# Metal activity across a nonstoichiometric nitride field

A nitride $\mathrm{MN}_x$ contains $x=n_\mathrm{N}/n_\mathrm{M}$ moles of nitrogen atoms per mole of metal. The aim is to find how its metal activity $a_\mathrm{M}$ changes when the nitrogen pressure moves the composition from $x_1$ to $x_2$, with $0<x_1<x_2<1$. Cover the text below each question until you have written down your own answer.

## Premises and conventions

1. The temperature $T$ and the total pressure $P$ are fixed. The partial pressure $p$ of $\mathrm{N_2}$ is varied by dilution with argon, which does not enter the solid.
2. The solid is one homogeneous phase from $x_1$ to $x_2$. Its Gibbs energy $G$ is proportional to its amount, so surface terms are left out.
3. The gas is ideal, and its nitrogen is in equilibrium with nitrogen in the solid.
4. From Step 4 onward, each metal atom brings one nitrogen site. All metal sites are full, nitrogen atoms fill their sites at random, and each contributes the same molar Gibbs energy $g_\mathrm{N}$ (apart from mixing), whatever the value of $x$.

The activity is defined by $\mu_\mathrm{M}=\mu_\mathrm{M}^{\mathrm{ref}}+RT\ln a_\mathrm{M}$, with pure solid metal at the same $T$ and $P$ as reference. The standard pressure is $p_0$. Subscripts 1 and 2 mark the two end states.

## Step 1: Connect the two chemical potentials

Because $G$ is proportional to the amount of solid at fixed $T$ and $P$, Euler's theorem gives

$$G=n_\mathrm{M}\mu_\mathrm{M}+n_\mathrm{N}\mu_\mathrm{N}.$$

Its differential contains four terms:

$$dG=\mu_\mathrm{M}\,dn_\mathrm{M}+\mu_\mathrm{N}\,dn_\mathrm{N}+n_\mathrm{M}\,d\mu_\mathrm{M}+n_\mathrm{N}\,d\mu_\mathrm{N}.$$

**Predict:** At fixed $T$ and $P$, the definition of the chemical potentials also gives $dG=\mu_\mathrm{M}\,dn_\mathrm{M}+\mu_\mathrm{N}\,dn_\mathrm{N}$. What must the last two terms add up to?

**Answer:** They add up to zero. Division by $n_\mathrm{M}$ gives the Gibbs–Duhem relation

$$d\mu_\mathrm{M}=-x\,d\mu_\mathrm{N}. \tag{1}$$

Raising the nitrogen potential therefore lowers the metal potential, with weight $x$.

## Step 2: Bring in the gas

The equilibrium is $\tfrac12\mathrm{N_2(gas)}\rightleftharpoons\mathrm{N(solid)}$.

**Predict:** If $\ln p$ rises by a small amount $d\ln p$, by how much does $\mu_\mathrm{N}$ rise: $RT\,d\ln p$ or half of it?

**Answer:** Half of it. One molecule supplies two atoms, so equilibrium requires

$$\mu_\mathrm{N}=\tfrac12\mu_{\mathrm{N_2}}=\tfrac12\mu^\circ_{\mathrm{N_2}}+\tfrac12RT\ln\frac{p}{p_0}. \tag{2}$$

At fixed $T$ the standard term is constant, and $d\mu_\mathrm{N}=\tfrac12RT\,d\ln p$.

## Step 3: Integrate across the field

The reference potential of the metal is constant too, so $d\mu_\mathrm{M}=RT\,d\ln a_\mathrm{M}$. Insert both differentials into (1) and divide by $RT$:

$$d\ln a_\mathrm{M}=-\frac{x}{2}\,d\ln p.$$

Integration from state 1 to state 2 gives

$$\boxed{\ln\frac{a_{\mathrm{M},2}}{a_{\mathrm{M},1}}=-\frac12\int_{\ln p_1}^{\ln p_2}x\;d\ln p} \tag{3}$$

This result uses premises 1 to 3. It needs the composition as a function of pressure, but no model of the nitrogen sites.

**Predict:** Can $x$ be taken outside the integral?

**Answer:** Not here, because $x$ changes from $x_1$ to $x_2$ along the path. A filling law must supply $x(p)$.

## Step 4: Derive the filling law

Premise 4 now enters. Let $N_\mathrm{M}$ and $N_\mathrm{N}$ be the numbers of metal and nitrogen atoms. The nitrogen atoms can be placed on the sites in

$$W=\frac{N_\mathrm{M}!}{N_\mathrm{N}!\,(N_\mathrm{M}-N_\mathrm{N})!}$$

ways. For large numbers, Stirling's formula $\ln N!\simeq N\ln N-N$ turns the entropy $k_\mathrm{B}\ln W$ into

$$S_\mathrm{mix}=-R\left[n_\mathrm{N}\ln\frac{n_\mathrm{N}}{n_\mathrm{M}}+(n_\mathrm{M}-n_\mathrm{N})\ln\frac{n_\mathrm{M}-n_\mathrm{N}}{n_\mathrm{M}}\right].$$

Let $g_\mathrm{M}$ be the Gibbs energy per mole of metal of the same lattice with all nitrogen sites empty. Then

$$G=n_\mathrm{M}g_\mathrm{M}+n_\mathrm{N}g_\mathrm{N}-TS_\mathrm{mix}. \tag{4}$$

**Predict:** Differentiate (4) with respect to $n_\mathrm{N}$ at fixed $n_\mathrm{M}$. Which ratio appears in the logarithm?

**Answer:** The ratio of filled to empty sites. The two constants produced by differentiating the logarithms cancel, leaving

$$\mu_\mathrm{N}=g_\mathrm{N}+RT\ln\frac{x}{1-x}. \tag{5}$$

Equate (5) with (2), collect the constants and take the exponential:

$$\frac{x}{1-x}=K\left(\frac{p}{p_0}\right)^{1/2},\qquad
K=\exp\!\left[\frac{\tfrac12\mu^\circ_{\mathrm{N_2}}-g_\mathrm{N}}{RT}\right]. \tag{6}$$

At fixed $T$ and $P$, $K$ is independent of composition.

## Step 5: Carry out the integral

Taking the logarithm of (6) and solving for the pressure gives

$$\ln\frac{p}{p_0}=2\ln\frac{x}{1-x}-2\ln K.$$

Since $\dfrac{d}{dx}\ln\dfrac{x}{1-x}=\dfrac1x+\dfrac1{1-x}=\dfrac1{x(1-x)}$,

$$d\ln p=\frac{2\,dx}{x(1-x)}. \tag{7}$$

**Predict:** Put (7) into (3). Which factors cancel?

**Answer:** The factor 2 cancels the $\tfrac12$, and the $x$ in the numerator cancels the $x$ in the denominator:

$$\ln\frac{a_{\mathrm{M},2}}{a_{\mathrm{M},1}}=-\int_{x_1}^{x_2}\frac{dx}{1-x}=\ln\frac{1-x_2}{1-x_1}.$$

Hence

$$\boxed{\frac{a_{\mathrm{M},2}}{a_{\mathrm{M},1}}=\frac{1-x_2}{1-x_1}} \tag{8}$$

The metal activity is proportional to the fraction of empty nitrogen sites. Applying (6) to both states and dividing removes $K$ and $p_0$:

$$\frac{p_2}{p_1}=\left[\frac{x_2(1-x_1)}{x_1(1-x_2)}\right]^2. \tag{9}$$

## Step 6: Check by a second route

The metal potential also follows directly from (4), without the integral.

**Predict:** Adding one metal atom also adds one empty nitrogen site. Which logarithm should remain in $\mu_\mathrm{M}$?

**Answer:** Differentiation with respect to $n_\mathrm{M}$ at fixed $n_\mathrm{N}$ gives

$$\mu_\mathrm{M}=g_\mathrm{M}+RT\ln(1-x). \tag{10}$$

The difference of (10) between two compositions reproduces (8). Comparing (10) with the definition of activity also identifies the constant of proportionality:

$$a_\mathrm{M}=(1-x)\exp\!\left[\frac{g_\mathrm{M}-\mu_\mathrm{M}^{\mathrm{ref}}}{RT}\right].$$

The ratio (8) does not require this constant, since it is the same in both states.

## Numerical illustration: a model TiN$_x$ field

Take a model $\mathrm{TiN}_x$ that obeys all four premises, at 1500 K, with $x_1=$ 0.7 and $x_2=$ 0.95. The random-filling law is an assumption, so the results belong to this model.

**Predict:** Does the titanium activity fall by a larger or a smaller factor than that by which the nitrogen pressure rises?

**Answer:** By a smaller factor. In (3) the weight $x/2$ is less than one half.

The fraction of empty sites falls from 0.30 to 0.05. Equations (8) and (9) give:

| Quantity | Value |
|---|---:|
| $a_{\mathrm{Ti},2}/a_{\mathrm{Ti},1}$ | 0.167 |
| $\ln(a_{\mathrm{Ti},2}/a_{\mathrm{Ti},1})$ | −1.79 |
| $p_2/p_1$ | 66.3 |
| $\ln(p_2/p_1)$ | 4.19 |

The titanium activity falls by a factor of 6, while the nitrogen pressure rises by a factor of 66.3.

The temperature enters the changes in chemical potential:

$$\Delta\mu_\mathrm{Ti}=RT\ln\frac{a_{\mathrm{Ti},2}}{a_{\mathrm{Ti},1}},\qquad
\Delta\mu_\mathrm{N}=\tfrac12RT\ln\frac{p_2}{p_1}.$$

They are −22.3 kJ/mol for titanium and 26.2 kJ/mol for nitrogen atoms.

**Predict:** How can (3) test these values without a new integration?

**Answer:** By (6), $x$ rises with $p$, so it stays between $x_1$ and $x_2$ on the path. Replacing $x$ in (3) by each end value gives the bounds

$$-\frac{x_2}{2}\ln\frac{p_2}{p_1}<\ln\frac{a_{\mathrm{Ti},2}}{a_{\mathrm{Ti},1}}<-\frac{x_1}{2}\ln\frac{p_2}{p_1}.$$

Numerically, the lower bound is −1.99 and the upper bound is −1.47. The value −1.79 lies between them. The mean composition, weighted uniformly in $\ln p$, is

$$\bar x=-\frac{2\ln(a_{\mathrm{Ti},2}/a_{\mathrm{Ti},1})}{\ln(p_2/p_1)},$$

which equals 0.854 and lies inside the composition interval.

The plot below shows how the titanium activity falls as the nitrogen pressure rises from $p_1$ to $p_2$, with $x_1=$ 0.7 and $x_2=$ 0.95, together with the straight lines obtained by holding $x$ at either end value. The model curve leaves state 1 along the line for $x_1$ and steepens as the nitrogen sites fill, but it stays above the line for $x_2$.

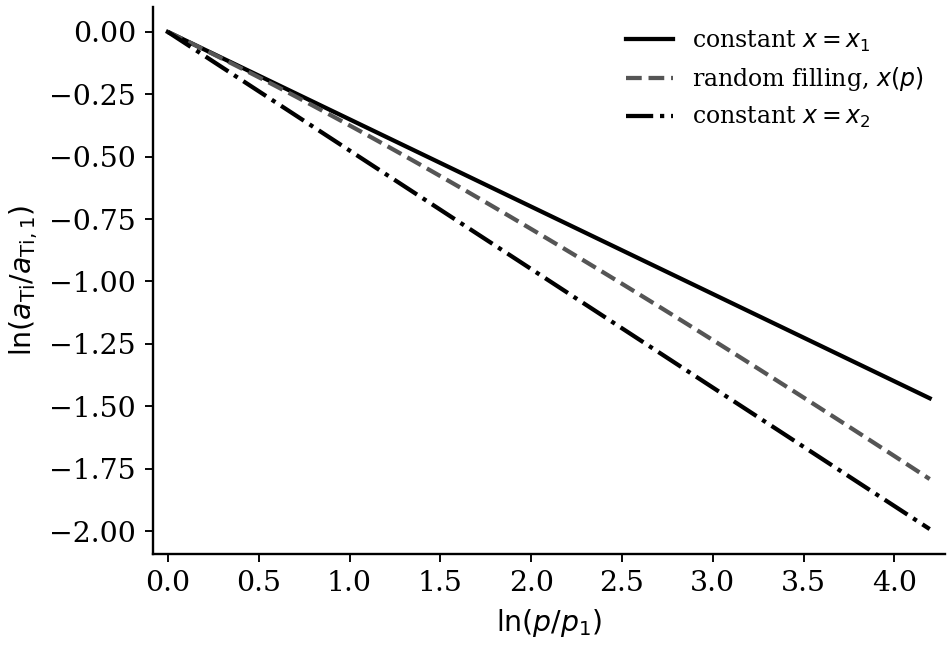

